# Voltage limit for melting a via or short link

A current heats a short metal link, and the heat leaves through the two end faces. This guide finds the voltage at which the hottest point reaches the melting temperature. At each pause, write down your prediction before you read on.

**Premises and conventions**

- The link is one connected piece of solid metal with isotropic electrical conductivity $\sigma>0$ and thermal conductivity $\kappa$.
- Its two end faces are held at the temperature $T_0$ and at the potentials $0$ and $V>0$. The voltage $V$ is thus measured between these faces.
- Neither current nor heat crosses the side walls.
- Thermoelectric effects are left out.
- The Wiedemann-Franz law $\kappa=L\sigma T$ holds at every point, with one constant Lorenz number $L$ and absolute temperature $T$.

Problems 1 to 4 and the steady parts of Problem 6 concern the steady state. Problem 5 treats a pulse.

## Problem 1. A straight link

A straight link of length $\ell$ has a uniform cross-section and a constant $\sigma$. Find its temperature profile $T(x)$ and its highest temperature.

**Pause and predict.** If the length doubles at fixed $V$, does the peak temperature rise, fall or stay the same?

### Solution

The field has the magnitude $V/\ell$ everywhere, so the Joule heat per volume is $\sigma V^2/\ell^2$. In the steady state, conduction carries this heat away:

$$\frac{d}{dx}\left(L\sigma T\frac{dT}{dx}\right)+\sigma\frac{V^2}{\ell^2}=0 .$$

Since $T\,dT/dx=\tfrac12\,d(T^2)/dx$, the equation is linear in $T^2$, and $\sigma$ cancels:

$$\frac{d^2(T^2)}{dx^2}=-\frac{2V^2}{L\ell^2}.$$

Two integrations with $T(0)=T(\ell)=T_0$ give

$$T^2=T_0^2+\frac{V^2}{L}\,\frac{x}{\ell}\left(1-\frac{x}{\ell}\right).$$

The product of the last two factors is largest at $x=\ell/2$, where it equals $1/4$. Hence

$$T_{\max}^2=T_0^2+\frac{V^2}{4L}.$$

The length has dropped out, so the peak temperature stays the same. Doubling $\ell$ divides the heat per volume by four, and it also makes conduction out of the link four times less effective per volume.

## Problem 2. A link of any shape

Now let the link have any shape, and let $\sigma$ depend on position and temperature. Find $T$ as a function of the local potential $\varphi$.

**Pause and predict.** In the straight link, $x/\ell$ equals $\varphi/V$ if $x$ is counted from the face at potential $0$. What does the profile become when you replace one by the other?

### Solution

The replacement suggests

$$T^2=T_0^2+\frac{\varphi(V-\varphi)}{L}. \tag{1}$$

To prove it, start from charge conservation and the heat balance:

$$\nabla\cdot(\sigma\nabla\varphi)=0,\qquad \nabla\cdot(L\sigma T\nabla T)+\sigma|\nabla\varphi|^2=0 .$$

Define the departure from the proposed formula,

$$u=L(T^2-T_0^2)-\varphi(V-\varphi).$$

The gradient of the product is $\nabla[\varphi(V-\varphi)]=(V-2\varphi)\nabla\varphi$. Charge conservation then gives

$$\nabla\cdot\big(\sigma\nabla[\varphi(V-\varphi)]\big)=-2\sigma|\nabla\varphi|^2 .$$

The Joule heat is therefore itself a divergence, and the two terms of the heat balance combine:

$$\nabla\cdot(L\sigma T\nabla T)+\sigma|\nabla\varphi|^2=\tfrac12\nabla\cdot(\sigma\nabla u). \tag{2}$$

In the steady state the left side vanishes, so $\nabla\cdot(\sigma\nabla u)=0$.

**Pause and predict.** What values does $u$ take on the end faces, and what is its normal derivative on the side walls?

On both end faces $T=T_0$ and $\varphi(V-\varphi)=0$, so $u=0$. On the side walls the normal derivatives of $T$ and $\varphi$ vanish, so that of $u$ vanishes too. Multiply $\nabla\cdot(\sigma\nabla u)=0$ by $u$ and integrate by parts over the link. The surface terms vanish, which leaves

$$\int\sigma|\nabla u|^2\,dV_{\rm link}=0 .$$

Because $\sigma>0$, $u$ is constant, and its value on the end faces makes it zero. This proves (1). The proof uses $\sigma$ as it stands in the heated link, so a temperature-dependent $\sigma$ is covered.

## Problem 3. The melting voltage and the hot spot

(a) Find the voltage $V_m$ at which the hottest point of the solid link reaches the melting temperature $T_m>T_0$.

(b) A tapered via is a piece of a cone between two spherical caps of radii $a<b$ about the apex. Its conductivity depends on temperature alone. Where is its hottest point?

**Pause and predict.** Does the taper move the hot spot, change its temperature, or do both?

### Solution

**(a)** Completing the square gives

$$\varphi(V-\varphi)=\frac{V^2}{4}-\left(\varphi-\frac V2\right)^2 .$$

The potential is continuous and runs from $0$ to $V$ through a connected body, so it takes the value $V/2$ somewhere inside. There (1) reaches its maximum:

$$T_{\max}^2=T_0^2+\frac{V^2}{4L}.$$

Setting $T_{\max}=T_m$ yields

$$\boxed{V_m=2\sqrt{L\,(T_m^2-T_0^2)}} \tag{3}$$

Neither the shape nor the conductivity appears in it. For $V<V_m$ every point of the steady link is colder than $T_m$.

**(b)** The current flows radially. With $\varphi$ rising from $0$ at $r=a$ to $V$ at $r=b$, and with $\Omega$ the solid angle of the cone, the magnitude of the current is

$$I=\Omega r^2\sigma(T)\frac{d\varphi}{dr},\qquad\text{so}\qquad \frac{I}{\Omega}\frac{dr}{r^2}=\sigma(T)\,d\varphi .$$

By (1), the potentials $\varphi$ and $V-\varphi$ belong to the same temperature and hence to the same $\sigma$. The integral of $\sigma\,d\varphi$ from $0$ to $V/2$ is therefore half of the integral from $0$ to $V$. The hot spot at $r_*$ must then halve the integral of $dr/r^2$:

$$\frac1a-\frac1{r_*}=\frac12\left(\frac1a-\frac1b\right)
\quad\Rightarrow\quad r_*=\frac{2ab}{a+b}.$$

Its distance from the narrow end, as a fraction of the length $b-a$, is $a/(a+b)$. This is less than $1/2$. The taper moves the hot spot toward the narrow end and leaves its temperature unchanged.

## Problem 4. A resistivity that rises with temperature

Test (3) by a separate route. A straight uniform link has the resistivity $1/\sigma=\rho_1T$ with constant $\rho_1$, and it carries the current density $J$. Solve for $T(x)$ and compute the voltage directly.

**Pause and predict.** What does the Wiedemann-Franz law say about $\kappa$ in this link?

### Solution

The law gives $\kappa=L\sigma T=L/\rho_1$, a constant. The Joule heat per volume is $\rho_1TJ^2$, so

$$\frac{L}{\rho_1}\frac{d^2T}{dx^2}+\rho_1J^2T=0,\qquad k=\frac{\rho_1J}{\sqrt L}.$$

The solutions are sinusoids of wavenumber $k$. A sinusoid can stay positive on the whole link if $k\ell<\pi$. With equal end temperatures it is then symmetric about the middle:

$$T=T_{\max}\cos\!\left[k\left(x-\frac{\ell}{2}\right)\right],\qquad T_0=T_{\max}\cos\frac{k\ell}{2}.$$

The voltage is the integral of the field $\rho_1TJ$:

$$V=\int_0^\ell\rho_1JT\,dx=\frac{2\rho_1JT_{\max}}{k}\sin\frac{k\ell}{2}=2\sqrt L\,T_{\max}\sin\frac{k\ell}{2}.$$

Squaring and inserting $T_0$ gives $V^2=4L(T_{\max}^2-T_0^2)$, in agreement with (3). The constant $\rho_1$ has cancelled.

## Problem 5. A voltage pulse

A link starts at the uniform temperature $T_0$. At time $t=0$ a constant voltage $V$ is switched on. Assume that $\sigma$ depends on position but not on temperature, that the heat capacity per volume $C$ is a positive constant, and that $\nabla\cdot(\sigma\nabla\varphi)=0$ holds at each instant. Can the temperature overshoot its steady profile during the pulse?

**Pause and predict.** Let $T_s$ be the steady profile given by (1). Which sign does $u$ have where $T>T_s$?

### Solution

Since $\sigma$ does not change with time, neither do $\varphi$ and $T_s$. The definition of $u$ becomes

$$u=L(T^2-T_s^2),$$

which is positive where the link is hotter than its steady profile. The heat balance now contains storage, and (2) turns it into

$$C\frac{\partial T}{\partial t}=\tfrac12\nabla\cdot(\sigma\nabla u).$$

Measure any overshoot by a quantity $G$. It is zero where $T\le T_s$, and where $T>T_s$ it is

$$G=\int_{T_s}^{T}CL(\theta^2-T_s^2)\,d\theta=\frac{CL}{3}(T-T_s)^2(T+2T_s).$$

Thus $G\ge0$. With $u_+=\max(u,0)$ its rate of change is $\partial G/\partial t=Cu_+\,\partial T/\partial t$.

**Pause and predict.** Integrate this rate over the link. Which sign results?

Integration by parts, with $u_+=0$ on the end faces and no flux through the side walls, gives

$$\frac{d}{dt}\int G\,dV_{\rm link}=\frac12\int u_+\nabla\cdot(\sigma\nabla u)\,dV_{\rm link}=-\frac12\int\sigma|\nabla u_+|^2\,dV_{\rm link}\le0 .$$

At the start $T=T_0\le T_s$, so the integral of $G$ is zero. It cannot grow and cannot be negative, so it stays zero. Hence $T\le T_s$ throughout the pulse, and there is no overshoot. Under these premises a pulse with $V<V_m$ does not bring the link to its melting temperature, however long it lasts.

## Problem 6. A model aluminium link at 300 K

An aluminium short link is represented by a model with end faces at 300 K and an assumed melting temperature of 930 K. Its electrons are assumed to be degenerate and to scatter elastically. To leading order in temperature, the Lorenz number then has the Sommerfeld value

$$L=\frac{\pi^2}{3}\left(\frac{k_B}{e}\right)^2 .$$

(a) Find the melting voltage.

(b) Find the steady peak temperature at 0.1 V and at 0.2 V.

(c) Find the melting voltage if the end faces are at 400 K.

(d) The link is made as the cone of Problem 3 with $b=2a$. What changes?

(e) A pulse of 0.2 V is applied to a link that also meets the premises of Problem 5. Can it start to melt during the pulse?

**Pause and predict.** Doubling the voltage multiplies $T_{\max}^2-T_0^2$ by four. Does it also multiply the temperature rise $T_{\max}-T_0$ by four?

### Solution

**(a)** The Lorenz number is 2.44 × 10⁻⁸ V²/K². Equation (3) gives

$V_m=$ 0.275 V.

This voltage belongs to the model, since it rests on the assumed melting temperature and Lorenz number. By (3), multiplying $L$ by a factor $f$ multiplies $V_m$ by $\sqrt f$.

**(b)** The relation $T_{\max}=\sqrt{T_0^2+V^2/(4L)}$ gives these steady states:

| Voltage across the link (V) | Peak temperature (K) | Rise above the ends (K) |
|---|---|---|
| 0.1 | 439 | 139 |
| 0.2 | 707 | 407 |

The rise grows by a factor of 2.93, which is less than four. The factor of four applies to the difference of the squares, and $T_{\max}-T_0$ is that difference divided by $T_{\max}+T_0$, which has grown as well.

**(c)** With the warmer end faces the limit falls to 0.262 V. Less voltage is needed because $T_m^2-T_0^2$ is smaller.

The voltage $V$ across the link is varied in the plot, which shows the steady peak temperature for end faces held at 300 K and at 400 K. The curves draw closer as $V$ rises, and each crosses the assumed melting temperature of 930 K at its own melting voltage. Only the parts below that temperature describe the solid link.

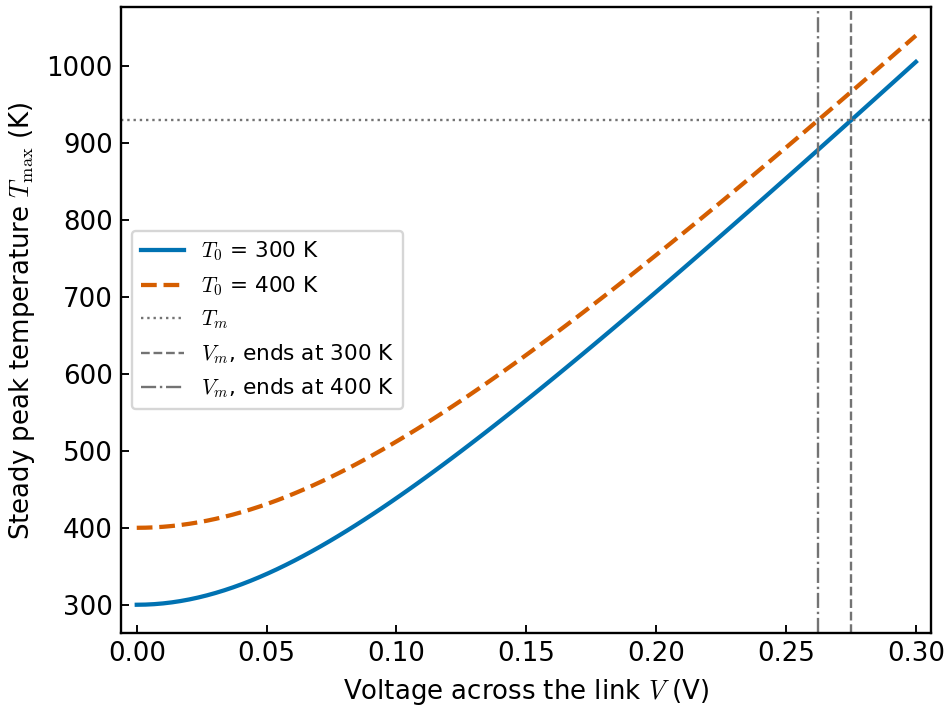

**(d)** The hot spot moves to one third of the length from the narrow end, since $a/(a+b)=1/3$. The melting voltage remains 0.275 V.

**(e)** No. The pulse voltage lies below $V_m$, and by Problem 5 the temperature stays at or below the steady profile, whose peak is 707 K.